# Ion energy spread from a damped sheath potential

I want the full width $\Delta E$ of the ion energies at a substrate when the sheath voltage is periodic with any frequency. My plan is to obtain the high-frequency limit from the ion motion, to replace the motion by a first-order relaxation equation, and to fix its one time constant by that limit. I then solve the relaxation equation for a sine and for a square wave.

## Premises and conventions

The sheath edge is at $x=0$ and the substrate at $x=s$. I assume the following.

1. The width $s$ is constant in time.
2. The ions have mass $M$ and charge $+e$, make no collisions in the sheath, and leave the edge from rest at all phases of the period.
3. The voltage across the sheath is $V(t)=\bar V+\tilde V(t)>0$, where $\tilde V$ has period $T=2\pi/\omega$ and zero mean.
4. The potential keeps the Child-law shape, $\phi(x,t)=-V(t)\,u(x)$ with $u(x)=(x/s)^{4/3}$.
5. The modulation is weak, so that I keep terms of first order in $\tilde V/\bar V$ in the ion motion.

For a sine, $V_{\rm rf}$ denotes the amplitude, so the voltage swings through $2V_{\rm rf}$. For a square wave, $V_0$ likewise denotes half the swing.

## Transit under the mean voltage

With $\tilde V=0$ the equation of motion is

$$M\ddot x=\frac{4e\bar V}{3s}\left(\frac{x}{s}\right)^{1/3}.$$

I try $x=s\,(t'/\tau_i)^3$, where $t'$ is the time since the ion left the edge. The left side is $6Ms\,t'/\tau_i^3$ and the right side is $4e\bar V t'/(3s\tau_i)$. They agree at all $t'$ if

$$\tau_i=3s\sqrt{\frac{M}{2e\bar V}} .$$

Since $x=s$ at $t'=\tau_i$, this is the transit time. Along this path $u=(t'/\tau_i)^4$.

## Impact energy under a modulated voltage

The power delivered to the ion is force times velocity. With the kinetic energy $K$,

$$\frac{dK}{dt}=eV(t)\,\frac{du}{dx}\,\dot x=eV(t)\,\dot u .$$

I integrate from departure at $t_0$ to impact at $t_1$. Because $u$ runs from 0 to 1, the mean voltage contributes $e\bar V$:

$$K(t_1)=e\bar V+e\int_{t_0}^{t_1}\tilde V(t)\,\dot u\,dt .$$

The integrand already contains one factor $\tilde V$. To first order I may therefore evaluate $\dot u$ on the unmodulated path that arrives at the same $t_1$. Let $a=t_1-t$ be the time before impact. Then $t'=\tau_i-a$, and

$$K(t_1)=e\bar V+e\int_0^{\tau_i}k(a)\,\tilde V(t_1-a)\,da,\qquad k(a)=\frac{4}{\tau_i}\left(1-\frac{a}{\tau_i}\right)^3 .$$

The weight $k$ integrates to 1. The ion thus averages the voltage over its transit, and it gives the greatest weight to the last moments before impact.

For a sine with $\omega\tau_i\to0$, the voltage does not change during the averaging. Then $K\to eV(t_1)$ and $\Delta E\to2eV_{\rm rf}$.

## High-frequency limit

Let $W$ be the periodic, zero-mean antiderivative of $\tilde V$, so $dW/dt=\tilde V$. Integration by parts, with $k(\tau_i)=0$, gives

$$\int_0^{\tau_i}k(a)\tilde V(t_1-a)\,da=k(0)W(t_1)+\int_0^{\tau_i}k'(a)W(t_1-a)\,da .$$

I need the order of the last term. Let $|\tilde V|\le A$, and let $X$ be the periodic, zero-mean antiderivative of $W$. A continuous periodic function of zero mean vanishes somewhere in each period, hence $|W|\le AT$ and $|X|\le AT^2$. A second integration by parts, with $k'(\tau_i)=0$, gives

$$\left|\int_0^{\tau_i}k'(a)W(t_1-a)\,da\right|\le AT^2\left(|k'(0)|+\int_0^{\tau_i}|k''(a)|\,da\right)=\frac{24AT^2}{\tau_i^2}.$$

For a fixed waveform the first term scales as $T/\tau_i$ and the remainder as $(T/\tau_i)^2$ or smaller. As $T/\tau_i\to0$, the leading result is therefore

$$K(t_1)-e\bar V\simeq\frac{4e}{\tau_i}\,W(t_1).$$

For $\tilde V=V_{\rm rf}\cos\omega t$ I have $W=(V_{\rm rf}/\omega)\sin\omega t$. Its full swing is $2V_{\rm rf}/\omega$, and so

$$\Delta E\simeq\frac{8eV_{\rm rf}}{\omega\tau_i}=\frac{8eV_{\rm rf}}{3\omega s}\sqrt{\frac{2e\bar V}{M}} .$$

This is the Benoit-Cattin limit in its Child-law form.

## The damped potential

Now I make the model assumption. An ion that arrives at time $t$ has the energy $eV_d(t)$, where

$$\frac{dV_d}{dt}=-\frac{V_d-V(t)}{\tau}.$$

The difference between two solutions decays as $e^{-t/\tau}$, so there is one periodic solution, and I use it. I write $V=\sum_kV_ke^{ik\omega t}$ and the same series for $V_d$. Equating the coefficients of $e^{ik\omega t}$ gives $ik\omega\tau V_{d,k}=-V_{d,k}+V_k$, or

$$V_{d,k}=\frac{V_k}{1+ik\omega\tau}.$$

The mean, $k=0$, passes unchanged. Each harmonic has its own attenuation and its own phase lag.

In the time domain the same solution reads

$$V_d(t)-\bar V=\int_0^\infty\frac{e^{-a/\tau}}{\tau}\,\tilde V(t-a)\,da .$$

It has the form of the trajectory result, with an exponential weight in place of the cubic one. The same two integrations by parts give, for $T/\tau\to0$,

$$V_d(t)-\bar V\simeq\frac{W(t)}{\tau},$$

with a remainder of at most $2AT^2/\tau^2$.

## Matching

The trajectory gives $4eW/\tau_i$ and the model gives $eW/\tau$. They agree if

$$\boxed{\tau=\frac{\tau_i}{4}=\frac{3s}{4}\sqrt{\frac{M}{2e\bar V}}}$$

The function $W$ cancels from the comparison, so this value serves every bounded periodic waveform that meets the premises. In terms of the weights, I have matched their values at $a=0$.

The match does not make the weights equal. The mean of $a$ is $\tau_i/5$ for the cubic weight and $\tau=\tau_i/4$ for the exponential one. At low frequency these means are the delays of the impact energy behind a slowly varying voltage. The model thus has the correct high-frequency spread but a slightly longer low-frequency delay.

## Spread for a sine

A sine has a single frequency, and its amplitude is multiplied by $|1+i\omega\tau|^{-1}$. Hence

$$\boxed{\Delta E=\frac{2eV_{\rm rf}}{\sqrt{1+(\omega\tau)^2}}=\frac{2eV_{\rm rf}}{\sqrt{1+(\omega\tau_i/4)^2}}}$$

For $\omega\tau_i\to0$ this tends to $2eV_{\rm rf}$, and for $\omega\tau_i\to\infty$ to $8eV_{\rm rf}/(\omega\tau_i)$. Both are the limits found from the ion motion. Between them the formula is the model's interpolation.

The damped potential gives a smaller spread than the cubic-weight average over the ion motion at intermediate frequencies, while the two approach each other toward both limits. The figure shows this for a sine, with $\Delta E$ in units of the full swing $2eV_{\rm rf}$ against $\omega\tau_i$, so that no sheath parameter has to be chosen. At $\omega\tau_i=4$, where the two limiting forms meet, the model gives 0.707 of the full swing and the ion motion 0.813.

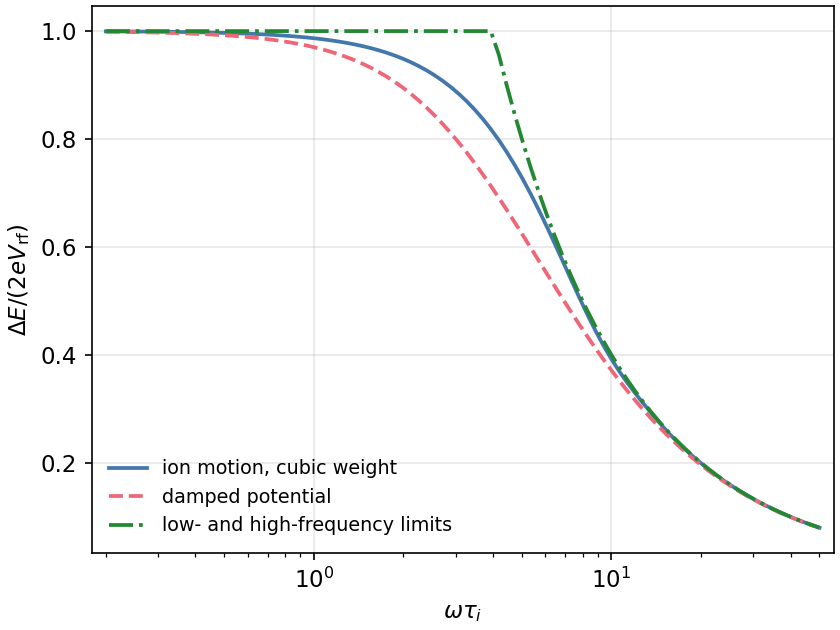

## Spread for a square wave

A square wave contains many harmonics with different lags, so I cannot apply the sine factor to its total swing. I solve the relaxation equation directly. Let $V=\bar V+V_0$ for $0<t<T/2$ and $V=\bar V-V_0$ for $T/2<t<T$.

The two halves differ by the sign of $\tilde V$. The periodic solution therefore starts the upper half at $\bar V-V_1$ and ends it at $\bar V+V_1$. Within this half,

$$V_d(t)=\bar V+V_0-(V_0+V_1)e^{-t/\tau}.$$

Setting $t=T/2$ gives

$$V_1=V_0-(V_0+V_1)e^{-T/(2\tau)},$$

and therefore

$$V_1=V_0\,\frac{1-e^{-T/(2\tau)}}{1+e^{-T/(2\tau)}}=V_0\tanh\frac{T}{4\tau}.$$

$V_d$ rises monotonically in the upper half and falls monotonically in the lower half, so $\bar V\pm V_1$ are its extremes. With $4\tau=\tau_i$,

$$\boxed{\Delta E=2eV_0\tanh\frac{T}{4\tau}=2eV_0\tanh\frac{T}{\tau_i}}$$

The harmonic filter has to give the same answer. The Fourier series is $\tilde V=(4V_0/\pi)\sum_{k\ \rm odd}\sin(k\omega t)/k$, with $k>0$. At the upward switch, $t=0$, each filtered sine contributes the imaginary part of $1/(1+ik\omega\tau)$, which is $-k\omega\tau/(1+k^2\omega^2\tau^2)$. Thus

$$V_1=\frac{4V_0}{\pi}\sum_{k\ \rm odd}\frac{\omega\tau}{1+(k\omega\tau)^2}=V_0\tanh\frac{\pi}{2\omega\tau},$$

and $\pi/(2\omega\tau)=T/(4\tau)$. The two routes agree.

## What the cubic weight gives for the same square wave

The trajectory average lets me measure the model's error within premises 1 to 5. At a time $b$ after an upward switch, the average changes at the rate $2V_0[k(b)-k(b+T/2)+k(b+T)-\dots]$, where $k=0$ beyond $\tau_i$. Since $k$ does not increase with its argument, this alternating sum is not negative. The maximum is therefore reached at the end of the upper half.

For $T/2\le\tau_i\le T$, an ion arriving at that moment saw $+V_0$ during the last $T/2$ and $-V_0$ before that. The weight belonging to the earlier part is $[1-T/(2\tau_i)]^4$. By symmetry the minimum has the opposite deviation, so

$$\Delta E_{\rm traj}=2eV_0\left[1-2\left(1-\frac{T}{2\tau_i}\right)^4\right].$$

## Numerical illustration: N₂⁺ at 1 MHz

I take N₂⁺ with $M$ = 28.0 amu and a square-wave bias at 1 MHz, which gives half-periods of 500 ns. For a model sheath I assume a mean voltage $\bar V$ = 150 V, a square-wave half-swing $V_0$ = 30 V across the sheath, and a width $s$ = 10 mm.

The transit time is

$\tau_i$ = 933 ns, so that $\tau=\tau_i/4$ = 233 ns.

The argument of the hyperbolic tangent is $T/\tau_i$ = 1.07, and its value is 0.790. The model spread is then

**$\Delta E$ = 47.4 eV,**

compared with the full swing $2eV_0$ = 60.0 eV. The ion energies extend from 126 eV to 174 eV.

Here $\omega\tau$ = 1.47. Inserting $V_0$ for $V_{\rm rf}$ in the sine formula would give 33.8 eV, which is too small for this waveform in the same model.

The transit time lies between $T/2$ and $T$, so the trajectory expression above applies. It gives $\Delta E_{\rm traj}$ = 54.4 eV. For these assumed sheath parameters, the damped potential underestimates the first-order trajectory spread by 13 percent.